\section*{Conventions and premises}

A non-thermal plasma treats a carrier gas that contains a small amount of a target gas X. The symbol $e$ is the positive elementary charge, $E$ is the magnitude of the electric field, and $v_d$ is the magnitude of the electron drift velocity. The number densities are $n_e$ for electrons, $n$ for X and $N$ for the total gas. The specific input energy, SIE, is the energy given to electrons per volume of gas, with the volume taken at density $N$.

The model rests on these premises:
\begin{itemize}
\item Electron impact is the sole process that removes X, with rate coefficient $k_d$, and no reaction forms X again.
\item $E/N$ has one fixed value whenever electrons are present, and $N$ is constant.
\item X is so dilute that $v_d$ and $k_d$ do not depend on its concentration.
\item Ion current and losses in the power supply are not counted in the SIE.
\end{itemize}

\section*{Problem 1: From electron exposure to energy}

The electron density $n_e(t)$ in a uniform volume has an arbitrary pulse shape. Find the energy per volume $W(t)$ delivered since $t=0$.

\textbf{Solution.} The field exerts a force of magnitude $eE$ on each electron. The mean velocity along this force is $v_d$, so the field does work at the mean rate $eEv_d$ per electron. Multiplication by $n_e$ gives the power density, and integration gives
\begin{equation}
W(t)=eEv_d\,F(t),\qquad F(t)=\int_0^t n_e(t')\,dt'.
\label{eq:energy}
\end{equation}
The factor $eEv_d$ leaves the integral because $E/N$ and $N$ are fixed. The quantity $F$ is the electron exposure, in units of time per volume. The pulse shape enters the energy through $F$ alone.

\section*{Problem 2: The survival law}

Find the fraction of X that survives a given SIE.

\textbf{Solution.} Each volume element loses X at the rate
\begin{equation}
\frac{dn}{dt}=-k_d\,n_e(t)\,n .
\label{eq:rate}
\end{equation}
Separation of variables gives $n/n_0=\exp(-k_dF)$, where $n_0$ is the initial density of X. Equation \eqref{eq:energy} replaces $F$ by $W/(eEv_d)$. With $W=\mathrm{SIE}$ at the end of treatment,
\begin{equation}
\frac{n}{n_0}=\exp\!\left(-\frac{\mathrm{SIE}}{\beta}\right),\qquad
\beta=\frac{eEv_d}{k_d}.
\label{eq:beta}
\end{equation}
The numerator of $\beta$ is a power and the denominator is a volume per time, so $\beta$ is an energy per volume. An input of $\beta$ reduces X by the factor $1/\mathrm{e}$, where the upright $\mathrm{e}$ is the base of natural logarithms.

\section*{Problem 3: Removing the gas density}

Show that $\beta/N$ depends on the field and the gas density through $E/N$ alone. The gas composition and temperature are fixed, electrons collide with neutral molecules in binary collisions, and their normalised velocity distribution $f(\mathbf v)$ is uniform in space, steady and unique.

\textbf{Solution.} Let $\mathbf a$ be the acceleration by the field, with magnitude $eE/m_e$. Binary collisions contribute $N\,C[f]$, where the linear operator $C$ contains no density. It includes ionisation and attachment, so the electron number may grow or decay at a rate $\nu$ while $f$ keeps its shape:
\begin{equation}
\nu f+\mathbf a\cdot\nabla_{\mathbf v}f=N\,C[f],\qquad
\nu=N\int C[f]\,d^3v .
\end{equation}
The second relation follows from integrating the first over velocity. Division of the first relation by $N$ leaves the field and the density in the combination $\mathbf a/N$, hence in $E/N$. The distribution $f$ is therefore a function of $E/N$, and so are its averages $v_d$ and $k_d$. Dividing \eqref{eq:beta} by $N$ gives
\begin{equation}
\frac{\beta}{N}=e\,\frac{E}{N}\,\frac{v_d}{k_d}.
\label{eq:cost}
\end{equation}
This is the energy per molecule of total gas for each reduction of X by $1/\mathrm{e}$. At fixed $E/N$, halving $N$ halves $\beta$ and leaves $\beta/N$ unchanged.

\section*{Problem 4: Energy per destroyed molecule}

The total gas contains X at initial mole fraction $x$. Find the energy per destroyed molecule of X, first at an instant and then averaged over removal of a fraction $\eta$.

\textbf{Solution.} Dividing the power density $eEv_dn_e$ by the removal rate $k_dn_en$ gives the instantaneous energy $\beta/n$. It rises as X becomes scarcer. Adding up this cost from $n_0$ down to $(1-\eta)n_0$ gives
\begin{equation}
\mathrm{SIE}=\int_{(1-\eta)n_0}^{n_0}\frac{\beta}{n}\,dn
=\beta\ln\frac{1}{1-\eta}.
\label{eq:sie}
\end{equation}
The number destroyed per volume is $\eta n_0=\eta xN$. The average energy per destroyed molecule is therefore
\begin{equation}
G=\frac{\mathrm{SIE}}{\eta xN}
=\frac{\beta}{N}\,\frac{1}{\eta x}\ln\frac{1}{1-\eta}.
\label{eq:removed}
\end{equation}
The factor $1/x$ separates $G$ from $\beta/N$: the electrons spend energy in the whole gas, while the count in $G$ includes destroyed X alone.

\section*{Problem 5: Pulses that treat narrow channels}

In a model of a pulsed corona, each pulse fills a fraction $\phi$ of every gas parcel with plasma channels, where $0<\phi<1$. The channels receive energy density $w$ and the rest receives none. Each parcel mixes completely and returns to density $N$ and its initial temperature before the next pulse. Find the energy constant $\beta_{\mathrm{eff}}$ that belongs to the parcel-averaged SIE.

\textbf{Solution.} Let $u=w/\beta=k_dF_p$, where $F_p$ is the exposure in a channel during one pulse. The surviving fraction after one pulse is
\begin{equation}
s=1-\phi\left(1-e^{-u}\right),
\label{eq:pulse}
\end{equation}
where $e^{-u}$ denotes the exponential function. After $M$ pulses the surviving fraction is $s^M$, and the averaged energy is $\mathrm{SIE}=M\phi w$. Setting $s^M=\exp(-\mathrm{SIE}/\beta_{\mathrm{eff}})$ yields
\begin{equation}
\beta_{\mathrm{eff}}=\frac{\phi w}{-\ln s}.
\label{eq:eff}
\end{equation}
For small $u$, the expansion $-\ln s=\phi u-\phi(1-\phi)u^2/2+O(u^3)$ gives
\begin{equation}
\frac{\beta_{\mathrm{eff}}}{\beta}=1+\frac{(1-\phi)u}{2}+O(u^2).
\end{equation}
The uniform result returns as $u\to0$. For any $u>0$, convexity of the exponential function gives $s>\exp(-\phi u)$, hence $\beta_{\mathrm{eff}}>\beta$. Concentrating the energy in channels raises the cost because the later part of each dose acts on gas already depleted in X.

The ratio $\beta_{\mathrm{eff}}/\beta$ from \eqref{eq:eff} is plotted against the channel dose $u$, with the channel fraction $\phi$ held fixed along each curve. It rises with $u$, and more steeply when the channels fill a smaller fraction of the gas. The first-order expansion, drawn for the smallest $\phi$ shown, falls increasingly below the full result as $u$ grows.

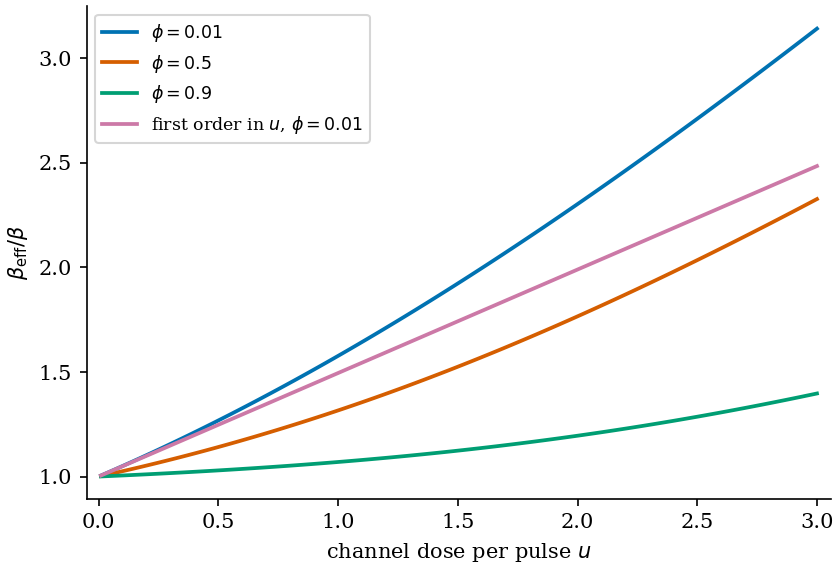

\section*{Problem 6: SF$_6$ in dry air}

A pulsed corona treats dry air with an SF$_6$ mole fraction of 0.0005 at 100 kPa and 300 K. The required removal fraction is 0.001, the volume flow at these conditions is 100 cm$^3$/s, and the reactor volume is 1000 cm$^3$. Gas moves in plug flow, without mixing between successive parcels.

The model assumes a reduced field of 150 Td, where 1 Td is 1 × 10⁻²¹ V m$^2$. At this field it assumes $v_d=$ 1.5 × 10⁵ m/s and $k_d=$ 10⁻⁹ cm$^3$/s for irreversible destruction of SF$_6$. Each channel has an assumed electron density of 10¹⁴ cm$^{-3}$ for an assumed 10 ns, and the assumed channel fraction is $\phi=$ 0.01. Find the energy constant, the plasma power and the pulse rate.

\textbf{Solution.}

\textbf{Energy constant.} Equation \eqref{eq:cost} gives $\beta/N=$ 22.5 eV per molecule of total gas. The ideal-gas law $N=p/(k_BT)$, with pressure $p$, temperature $T$ and Boltzmann constant $k_B$, gives $N=$ 2.41 × 10¹⁹ cm$^{-3}$. The product is $\beta=$ 87.0 J/cm$^3$.

\textbf{Channel correction.} The dose per pulse in a channel is $u=k_dn_et_p=$ 0.00100, where $t_p$ is the pulse duration. Equation \eqref{eq:eff} then places $\beta_{\mathrm{eff}}$ above $\beta$ by 0.050 percent.

\textbf{Plasma power.} Equation \eqref{eq:sie}, with $\beta_{\mathrm{eff}}$ in place of $\beta$, gives the required SIE as 0.0871 J/cm$^3$. In steady flow the mean plasma power is the energy per volume times the volume flow $Q$:
\begin{equation}
P=Q\,\beta_{\mathrm{eff}}\ln\frac{1}{1-\eta}.
\end{equation}
The result is 8.71 W.

\textbf{Pulse rate.} A parcel stays in the reactor of volume $V$ for the time $V/Q$. At repetition rate $r$ it receives $M=rV/Q$ pulses. With $M$ treated as a continuous number, the condition $s^M=1-\eta$ gives
\begin{equation}
r=\frac{Q}{V}\,\frac{\ln(1-\eta)}{\ln s}.
\end{equation}
This is 10.0 pulses per second, and each parcel receives 100 pulses. The energy per pulse is $\phi wV$, and its product with $r$ reproduces the plasma power.

\textbf{Cost per destroyed SF$_6$ molecule.} Dividing the SIE by $\eta xN$ gives 4.50 × 10⁴ eV. This differs from $\beta/N$ because it charges the energy spent in all the gas to the destroyed SF$_6$ molecules.

These values belong to the model with its assumed field, drift velocity, rate coefficient and channel parameters. Within it, doubling $k_d$ at fixed $E/N$ and $v_d$ halves $\beta/N$. Changing the SF$_6$ mole fraction within the dilute premise leaves the required plasma power unchanged and changes the energy per destroyed molecule as $1/x$.